# Henry-law capacity condition for complete cavity filling

## Question

A template with cavities of mean depth $H$ and area fraction $\phi$ is pressed onto a liquid ultraviolet-curable resist. Air is sealed in the cavities at pressure $p_0$. The resist is initially gas-free and has mean thickness $L$, defined as liquid volume per unit template area. Show that complete filling by dissolution requires

$$L>\frac{\phi H p_0}{k_H R_g T\,p_f},$$

where $p_f$ is the final gas pressure, and state which $k_H$ applies to a gas mixture such as air. Apply the result to cavities 1000 nm deep over a residual layer of 100 nm.

## Premises and conventions

1. The temperature $T$ is uniform and constant. The gas is ideal, and pressures are absolute.
2. Template and substrate take up no gas, and no gas leaves sideways. The resist has no vapour pressure.
3. Component $i$ of the gas obeys Henry's law, $c_i=k_i p_i$, with $c_i$ in moles per volume of liquid and $p_i$ its partial pressure. Each $k_i$, in mol/(m³ Pa), is independent of pressure and composition.
4. The resist volume is constant and dissolved gas adds nothing to it. In the states compared below, each $c_i$ is uniform in the resist.
5. The cavities are long trenches of width $w$ with vertical walls. The liquid meets the walls at contact angle $\theta<90^\circ$, measured through the liquid. The roof has the same curved profile as the meniscus, as in a mould for cylindrical lenses. The meniscus therefore keeps its shape until it meets the whole roof.
6. The load per unit area $P$, template weight included, is constant. Hydrostatic head and forces at the outer edge of the template are set to zero.
7. Filling is called complete if a gas pocket with its meniscus in place, in the limit of vanishing gas amount, lowers the free energy by dissolving, whatever its composition.

Premise 7 makes the result a condition on capacity. It contains no statement about the filling time.

## (a) Amount of gas to be dissolved

At sealing, the resist surface is flat across the openings, so the gas occupies the full cavity volume. Per unit template area this volume is $\phi H$. The ideal gas law gives the sealed amount per unit area,

$$n_0=\frac{\phi H p_0}{R_g T}.$$

With mole fractions $y_i$ in the sealed gas, component $i$ contributes $y_i n_0$. Later compression changes the gas volume but not these amounts.

## (b) Final gas pressure

Take a horizontal cut through the liquid below the template. The liquid pressure $p_l$ on this cut carries the ambient pressure $p_a$ and the load, so

$$p_l=p_a+P.$$

The meniscus is a circular cylinder of radius $r$. Put $x=0$ at mid-trench and write its height as $z=\text{const}-\sqrt{r^2-x^2}$. The slope is

$$\frac{dz}{dx}=\frac{x}{\sqrt{r^2-x^2}}.$$

At a vertical wall, the contact angle requires the slope $\cot\theta$ at $x=w/2$. This gives $w/2=r\cos\theta$, hence $r=w/(2\cos\theta)$.

The gas lies on the concave side, so its pressure exceeds that of the liquid by the Young–Laplace amount $\gamma/r$, with $\gamma$ the surface tension. Thus

$$p_f=p_a+P+\frac{2\gamma\cos\theta}{w}.$$

By premises 5 and 6 this value holds until the gas is gone.

## (c) Free energy of a small pocket

Let a pocket grow by $dn$ moles taken from the resist, with mole fractions $x_i$ in the gas. Its volume grows by $dV$. Three contributions contain $dV$:

- The Helmholtz energy of the gas changes by $\sum_i\mu_i^{g}x_i\,dn-p_f\,dV$.
- Work against ambient pressure and load is $p_l\,dV$.
- The meniscus moves down by $dV/w$ per unit trench length and uncovers two wall strips. By Young's equation each unit of uncovered wall area costs $\gamma\cos\theta$, so the total cost is $(2\gamma\cos\theta/w)\,dV=(p_f-p_l)\,dV$.

The $dV$ terms add to zero. With the loss $\sum_i\mu_i^{d}x_i\,dn$ from the dissolved gas, the total change is

$$dG=\sum_i x_i\left(\mu_i^{g}-\mu_i^{d}\right)dn.$$

For the ideal gas, with reference pressure $p^\circ$,

$$\mu_i^{g}=\mu_i^\circ(T)+R_gT\ln\frac{x_ip_f}{p^\circ}.$$

A solution of concentration $c_i$ is in equilibrium with gas of partial pressure $c_i/k_i$. Equality of chemical potentials in that equilibrium gives

$$\mu_i^{d}=\mu_i^\circ(T)+R_gT\ln\frac{c_i}{k_ip^\circ}.$$

Define $q_i=c_i/(k_ip_f)$. Subtraction then yields

$$\frac{1}{R_gT}\frac{dG}{dn}=\sum_i x_i\ln\frac{x_i}{q_i}.$$

## (d) The most favourable pocket composition

Premise 7 requires $dG/dn>0$ for every composition, because growth must cost free energy if dissolution is to release it. The minimum over $x_i$ is therefore needed. Let $Q=\sum_i q_i$. Since $\ln u\le u-1$ for $u>0$,

$$\sum_i x_i\ln\frac{q_i}{Qx_i}\le\sum_i\left(\frac{q_i}{Q}-x_i\right)=1-1=0.$$

If some $x_i$ vanish, the sums run over the remaining components. The first term on the right is then at most 1, and the inequality still holds. Rearrangement gives

$$\sum_i x_i\ln\frac{x_i}{q_i}\ge-\ln Q,$$

with equality at $x_i=q_i/Q$. The minimum cost of growth is thus $-R_gT\ln Q$ per mole. It is positive if and only if $Q<1$, that is,

$$\sum_i\frac{c_i}{k_i}<p_f.$$

## (e) The capacity condition

In the limit of vanishing gas amount, all sealed gas is in the resist. Because the resist was initially gas-free, $c_i=y_in_0/L$. Hence

$$Q=\frac{n_0}{p_fL}\sum_i\frac{y_i}{k_i}.$$

Define the solubility of the mixture by

$$\frac{1}{k_H}=\sum_i\frac{y_i}{k_i}.$$

For a single gas, $k_H$ is its own Henry constant. For a mixture, it is the harmonic mean weighted with the mole fractions at sealing. Then $Q=n_0/(k_Hp_fL)$. With $n_0$ from part (a), $Q<1$ becomes

$$\boxed{L>L_{\min}=\frac{\phi H p_0}{k_HR_gT\,p_f}}$$

At $L=L_{\min}$ the minimum cost is zero, so the strict requirement of premise 7 is not met.

**Residual-layer form.** After complete filling, the liquid consists of the residual layer $h$ and the filled cavities. Volume conservation gives $L=h+\phi H$. With the dimensionless solubility $S=k_HR_gT$, the condition reads

$$h>\phi H\left(\frac{p_0}{S\,p_f}-1\right).$$

**Role of the gas-free start.** If the resist is instead saturated with the same gas at $p_0$ before sealing, each $c_i$ gains $k_iy_ip_0$. Then $Q$ gains $\sum_i y_ip_0/p_f=p_0/p_f$. For $p_f>p_0$, the condition $Q<1$ becomes

$$L>\frac{\phi Hp_0}{k_HR_gT\,(p_f-p_0)}.$$

For $p_f\le p_0$, no finite thickness satisfies it.

## (f) Gas left when the condition fails

Let a fraction $g$ of the sealed moles remain as gas at equilibrium. Component $i$ is conserved:

$$y_in_0=x_i\,g\,n_0+k_ix_ip_fL.$$

With $a_i=k_ip_fL/n_0$ this gives $x_i=y_i/(g+a_i)$. The mole fractions must add to 1:

$$F(g)=\sum_i\frac{y_i}{g+a_i}=1.$$

Every term of $F$ decreases strictly with $g$. At the ends of the interval, $F(0)=\sum_i y_i/a_i=Q$ and $F(1)=\sum_i y_i/(1+a_i)<1$. Therefore:

- For $Q\le1$, no equilibrium with $g>0$ exists.
- For $Q>1$, exactly one equilibrium with $0<g<1$ exists, and gas remains.

For two components, multiplication by $(g+a_1)(g+a_2)$ gives

$$g^2+(a_1+a_2-1)\,g+a_1a_2(1-Q)=0.$$

For $Q>1$ the product of the roots is negative, so the positive root is

$$g=\frac{1-a_1-a_2}{2}+\sqrt{\frac{(1-a_1-a_2)^2}{4}+a_1a_2(Q-1)}.$$

## (g) Numerical illustration

Air is represented by a model mixture of two components, nitrogen (1) and oxygen (2). The resist is a model liquid. The cavities are sealed at ambient pressure, so $p_a=p_0$.

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 300 K | given |
| Sealing pressure $p_0$ | 100 kPa | given |
| Mean cavity depth $H$ | 1000 nm | given |
| Residual layer $h$ after filling | 100 nm | given |
| Area fraction $\phi$ | 0.2 | given |
| Load per area $P$ | 100 kPa | given |
| Trench width $w$ | 1000 nm | given |
| Surface tension $\gamma$ | 0.03 N/m | assumed |
| Contact angle $\theta$ | 60° | assumed |
| Mole fraction $y_1$ | 0.8 | assumed |
| Solubility $k_1$ | 5 × 10⁻⁵ mol/(m³ Pa) | assumed |
| Solubility $k_2$ | 10⁻⁴ mol/(m³ Pa) | assumed |

The second mole fraction is $y_2=1-y_1$ = 0.20.

**Geometry.** The height difference of the roof profile, $r(1-\sin\theta)$, is 134 nm. It is smaller than $H$, so the trench is open across its full width.

**Resist supply.** The mean thickness is $L=h+\phi H$ = 300 nm.

**Final pressure.** The capillary term $2\gamma\cos\theta/w$ is 30 kPa, and the sum is $p_f$ = 230 kPa.

**Solubility.** The harmonic mean is $k_H$ = 5.56 × 10⁻⁵ mol/(m³ Pa), which gives $S$ = 0.139.

**Test of the condition.** The threshold is

$$L_{\min}=\frac{\phi Hp_0}{S\,p_f},$$

with the value 628 nm. The available $L$ is smaller, and $Q=L_{\min}/L$ = 2.09. The model cavities therefore do not fill completely.

**Remaining gas.** The formula of part (f) gives $g$ = 0.507. At $p_f$ this gas occupies a mean height $gHp_0/p_f$ = 220 nm in each cavity.

**Two ways to reach the threshold.** At unchanged pressure, the residual layer would have to exceed $L_{\min}-\phi H$ = 428 nm. At the unchanged residual layer of 100 nm, the final gas pressure would have to exceed

$$\frac{\phi Hp_0}{S\,L},$$

which is 481 kPa. After subtraction of the ambient and capillary terms, this corresponds to a load above 351 kPa. These values belong to the model with its assumed solubilities, composition, surface tension and contact angle.

A resist that starts gas-free is compared with one saturated with the same gas at $p_0$: each curve gives the mean thickness that must be exceeded for complete filling, as a function of the load $P$, with the other values of the table held fixed. Both thresholds fall as the load rises, and the saturated resist needs the greater thickness at every load shown. The available thickness of 300 nm is reached at a load of 351 kPa for the gas-free start, but only at 451 kPa for the saturated one.

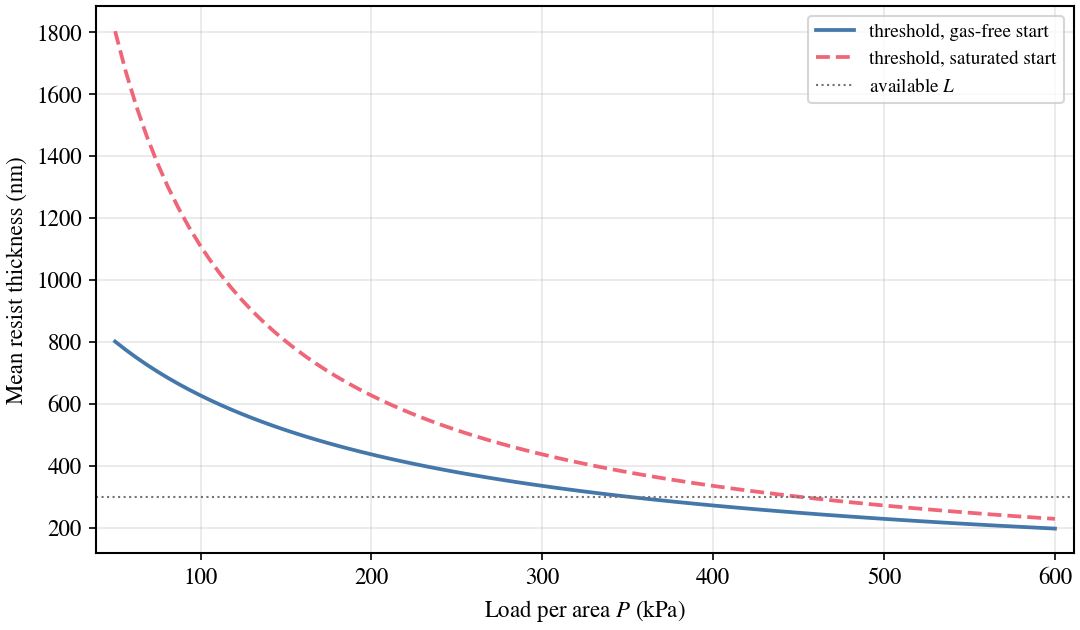

